\section*{Temperature sensitivity of a phosphorus vaporiser feed}

I want the fractional change of feed per kelvin when red phosphorus supplies P$_4$ vapour to an ion source. Throughout, $T$ is absolute temperature, $\ln$ is the natural logarithm, $m$ is the mass of one P$_4$ molecule, and $Q$ counts P$_4$ molecules per second. The molar latent heat $L$ is the enthalpy needed to form one mole of P$_4$ vapour from four moles of phosphorus atoms in the solid.

My premises are these. The charge, the vapour and the orifice share one temperature. The vapour is an ideal gas of P$_4$ alone. The orifice is thin and has fixed area $A$, the flow through it is molecular, and nothing returns from the source side. I treat the red phosphorus as a single solid phase in reversible equilibrium with its vapour.

\subsection*{Problem 1: flow at a given pressure}

The vapour behind the orifice has pressure $p$ and a Maxwellian velocity distribution. Find $Q$.

\textbf{Solution.} Let $v$ be the velocity component along the outward normal of the orifice. Molecules with $v>0$ reach the opening at a rate per unit area
\begin{equation}
J=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_B T}}\;
e^{-mv^2/(2k_BT)}\,dv ,
\end{equation}
where $n$ is the number density. Since
\begin{equation}
\int_0^\infty v\,e^{-mv^2/(2k_BT)}\,dv=\frac{k_BT}{m},
\end{equation}
I get $J=n\sqrt{k_BT/(2\pi m)}$. The ideal-gas law $n=p/(k_BT)$ then gives
\begin{equation}
J(p,T)=\frac{p}{\sqrt{2\pi m k_BT}},\qquad
Q=\frac{A\,p}{\sqrt{2\pi m k_BT}} .
\label{eq:flow}
\end{equation}

At fixed pressure, $Q$ therefore falls as $T^{-1/2}$. The density contributes a factor $T^{-1}$ and the molecular speed a factor $T^{1/2}$.

\subsection*{Problem 2: slope of the saturation pressure}

Find $d\ln p_s/dT$ for the saturation pressure $p_s$ over red phosphorus. Neglect the volume of the solid beside that of the vapour it forms. Then decide whether a temperature-dependent $L$ adds a term in $dL/dT$.

\textbf{Solution.} One P$_4$ molecule takes four atoms from the solid. With $\mu_v$ per mole of P$_4$ and $\mu_s$ per mole of phosphorus atoms, equilibrium requires
\begin{equation}
\mu_v=4\mu_s .
\end{equation}
Along the coexistence line both sides change equally. Using $d\mu=-s\,dT+v_m\,dp$ for each phase, with molar entropy $s$ and molar volume $v_m$, I find
\begin{equation}
\frac{dp_s}{dT}=\frac{s_v-4s_s}{v_{m,v}-4v_{m,s}} .
\end{equation}
Because $\mu=h-Ts$, with $h$ the molar enthalpy, the equilibrium condition also says
\begin{equation}
L=h_v-4h_s=T(s_v-4s_s).
\end{equation}
I drop $4v_{m,s}$ by premise and set $v_{m,v}=RT/p_s$:
\begin{equation}
\frac{d\ln p_s}{dT}=\frac{L}{RT^2}.
\label{eq:cc}
\end{equation}

No step required $L$ to be constant. As a check, I take $L=a+bT$ with constants $a$ and $b$. Integrating \eqref{eq:cc} gives
\begin{equation}
\ln p_s=-\frac{a}{RT}+\frac{b}{R}\ln T+\text{const},
\end{equation}
where the constant includes the choice of pressure unit. Differentiating returns $(a+bT)/(RT^2)$. The local slope contains $L$ at the operating temperature and no separate term in $dL/dT$.

\subsection*{Problem 3: what the draw does to saturation}

The orifice removes vapour, so the pressure $p$ in the vaporiser lies below $p_s$. The charge has exposed area $A_s$ and condensation coefficient $\alpha$, the fraction of arriving molecules that condense. Find $p$ in steady state, and find how the departure from saturation alters the temperature sensitivity.

\textbf{Solution.} I take the vapour to be uniform, so that the charge and the orifice receive the same flux $J(p,T)$. At $p=p_s$, evaporation balances condensation, so the gross evaporation rate is $\alpha A_sJ(p_s,T)$. I assume that this gross rate and $\alpha$ do not depend on $p$. The steady balance is
\begin{equation}
\alpha A_s\left[J(p_s,T)-J(p,T)\right]=A\,J(p,T).
\end{equation}
The common factor $1/\sqrt{2\pi m k_BT}$ cancels, leaving
\begin{equation}
p=\frac{p_s}{1+\rho},\qquad \rho=\frac{A}{\alpha A_s}.
\label{eq:draw}
\end{equation}
Saturation is the limit $\rho\to0$.

With fixed areas, $d\ln\rho/dT=-d\ln\alpha/dT$. The factor $1/(1+\rho)$ therefore contributes
\begin{equation}
-\frac{d\ln(1+\rho)}{dT}
=\frac{\rho}{1+\rho}\,\frac{d\ln\alpha}{dT}
\label{eq:alpha}
\end{equation}
to the logarithmic slope of the flow. This vanishes in the saturated limit for a finite slope of $\ln\alpha$. It also vanishes at any $\rho$ if $\alpha$ is independent of temperature. In that second case the draw lowers the flow but leaves its fractional sensitivity unchanged.

\subsection*{Problem 4: the sensitivity}

Combine the pieces for saturated vapour. Find the condition under which heating raises the flow.

\textbf{Solution.} With $p=p_s(T)$ in \eqref{eq:flow},
\begin{equation}
\ln Q=\ln p_s-\frac12\ln T+\text{const}.
\end{equation}
Differentiation and \eqref{eq:cc} give
\begin{equation}
\boxed{\;S\equiv\frac{d\ln Q}{dT}=\frac{L}{RT^2}-\frac{1}{2T}\;}
\label{eq:S}
\end{equation}
The first term is the rise of saturation pressure. The second is the loss of molecular flow at fixed pressure found in Problem 1. Multiplying by $T$ gives the dimensionless form
\begin{equation}
\frac{d\ln Q}{d\ln T}=\frac{L}{RT}-\frac12 ,
\end{equation}
so heating raises the flow when $L>RT/2$.

The orifice area and molecular mass have dropped out. A wider orifice changes $Q$ but not $S$, as long as the premises still hold. The phosphorus-atom flow $4Q$ has the same logarithmic slope as $Q$.

\subsection*{Problem 5: finite temperature errors}

Take $L$ constant between a set temperature $T_0$ and an actual temperature $T_0+\delta T$. Find the flow ratio, its expansion to second order, and the first-order temperature tolerance for a fractional flow tolerance $\varepsilon$.

\textbf{Solution.} Integrating \eqref{eq:S} from $T_0$ to $T_0+\delta T$ gives
\begin{equation}
\frac{Q(T_0+\delta T)}{Q(T_0)}
=\sqrt{\frac{T_0}{T_0+\delta T}}\,
\exp\left[\frac{L}{R}\left(\frac1{T_0}-\frac1{T_0+\delta T}\right)\right].
\label{eq:ratio}
\end{equation}
I write $y=\delta T/T_0$ and $b=L/(RT_0)$, so that
\begin{equation}
\ln\frac{Q}{Q_0}=\frac{b\,y}{1+y}-\frac12\ln(1+y)
=\left(b-\frac12\right)y+\left(\frac14-b\right)y^2+\dots
\end{equation}
Exponentiating, the coefficient of $y^2$ gains half the square of the linear coefficient:
\begin{equation}
\frac{Q}{Q_0}=1+\left(b-\frac12\right)y
+\frac12\left(b^2-3b+\frac34\right)y^2+\dots
\label{eq:second}
\end{equation}
For $b>1/2$, the linear term gives the tolerance
\begin{equation}
|\delta T|\simeq\frac{\varepsilon}{S}
=\frac{\varepsilon\,T_0}{L/(RT_0)-1/2}.
\label{eq:tol}
\end{equation}
When the quadratic coefficient is positive, a small temperature rise changes the flow by more than an equal fall does. The upper temperature limit is then the tighter one for small $\varepsilon$.

\subsection*{Problem 6: red phosphorus feeding P$_4$}

A vaporiser runs at 450 K with a circular orifice of diameter $D=$ 1 mm. The mass of a phosphorus atom is 30.974 amu. For the model charge I use an assumed latent heat $L=$ 120 kJ per mole of P$_4$, independent of temperature, and an assumed saturation pressure of 1 Pa at the set temperature. I also assume a hard-sphere collision diameter $\sigma=$ 0.5 nm, an exposed charge area of 10 cm$^2$ and a constant condensation coefficient $\alpha=$ 0.1.

Check the flow regime and the saturation. Then find the feed, its sensitivity, the temperature limits for a flow error of 1\,\%, and the effect of a 5 K overshoot.

\textbf{Solution.} \emph{Flow regime.} The mean free path in a Maxwellian hard-sphere gas is
\begin{equation}
\lambda=\frac{k_BT}{\sqrt2\,\pi\sigma^2p}.
\end{equation}
It comes to 5.59 mm, or 5.59 orifice diameters. My criterion for using the molecular-flow model is $\lambda>D$, which is met here. After the overshoot $\lambda$ is 3.98 mm, so the criterion is still met.

\emph{Saturation.} Equation \eqref{eq:draw} puts the vaporiser pressure 0.779\,\% below saturation. Since $\alpha$ is constant in this model, \eqref{eq:alpha} adds nothing to $S$. I quote the feed itself in the saturated limit.

\emph{Feed.} With $m$ equal to four atomic masses and $A=\pi D^2/4$, equation \eqref{eq:flow} gives 14.6 nmol/s of P$_4$. This carries 58.2 nmol/s of phosphorus atoms. If every atom left once as a singly charged ion, the current would be $4eQ=$ 5.62 mA, with $e$ the elementary charge.

\emph{Sensitivity.} The two terms of \eqref{eq:S} are
\begin{center}
\begin{tabular}{lr}
Contribution & \% per K \\ \hline
saturation pressure, $L/(RT^2)$ & 7.13 \\
molecular flow, $-1/(2T)$ & −0.111 \\
total, $S$ & 7.02
\end{tabular}
\end{center}
The flow term cancels 1.56\,\% of the pressure term.

\emph{Temperature limits.} The linear estimate \eqref{eq:tol} is 0.1425 K. Solving \eqref{eq:ratio} for each edge of the flow band gives an allowed rise of 0.1419 K and an allowed fall of 0.1432 K. The rise is the smaller, as the positive quadratic coefficient in \eqref{eq:second} requires. A symmetric control band must therefore fit within the allowed rise.

\emph{Overshoot.} For a 5 K overshoot, \eqref{eq:ratio} multiplies the feed by 1.415. The linear expression $1+S\,\delta T$ gives 1.351, which is too low. I therefore use the integrated ratio for this step.

The flow ratio $Q(T_0+\delta T)/Q(T_0)$ is plotted against the temperature error $\delta T$, with $T_0=$ 450 K and $L=$ 120 kJ per mole of P$_4$ held fixed, for the integrated expression and its first- and second-order expansions. The straight line touches the integrated curve at the set temperature and falls below it on both sides, while the second-order expansion follows it more closely.

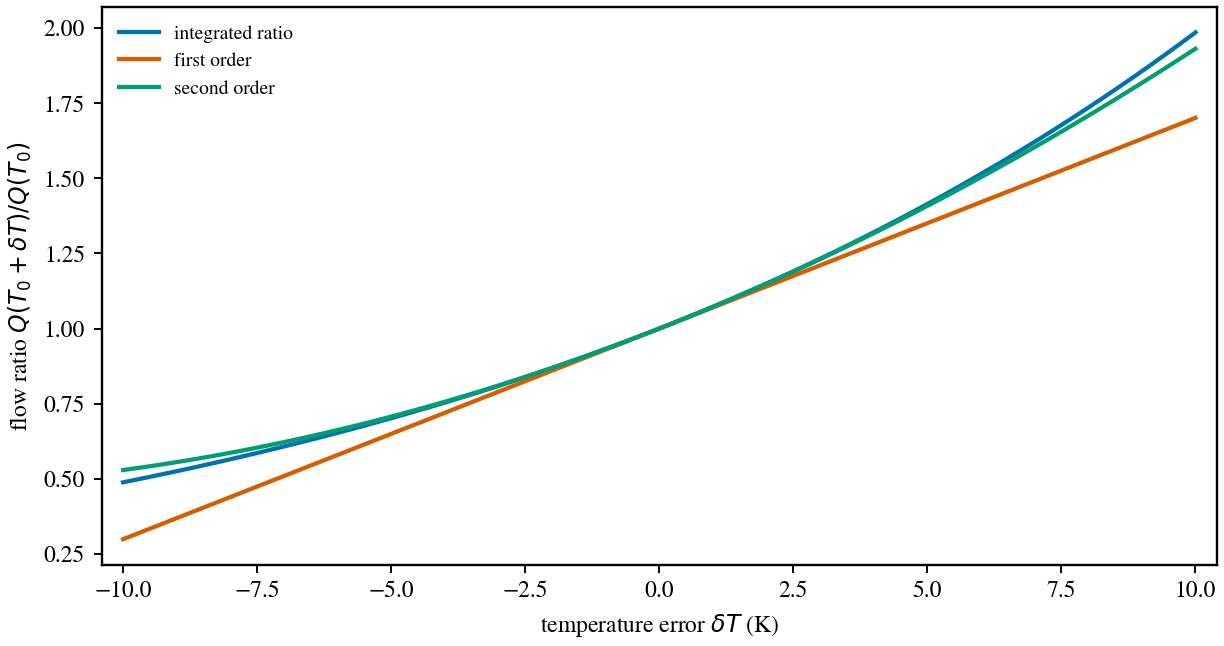

\emph{Latent-heat basis.} The same assumed enthalpy is 30 kJ per mole of phosphorus atoms. Putting that number into \eqref{eq:S} as $L$ would give 1.67\,\% per K, too small by a factor of 4.20. The gas law in Problem 2 counts moles of P$_4$ molecules, so $L$ must use the same count. For this model feed, the sensitivity at the set temperature is
\begin{equation}
S=\frac{L}{RT_0^2}-\frac1{2T_0},
\end{equation}
which is 7.02\,\% per K for both the molecular and the atomic feed.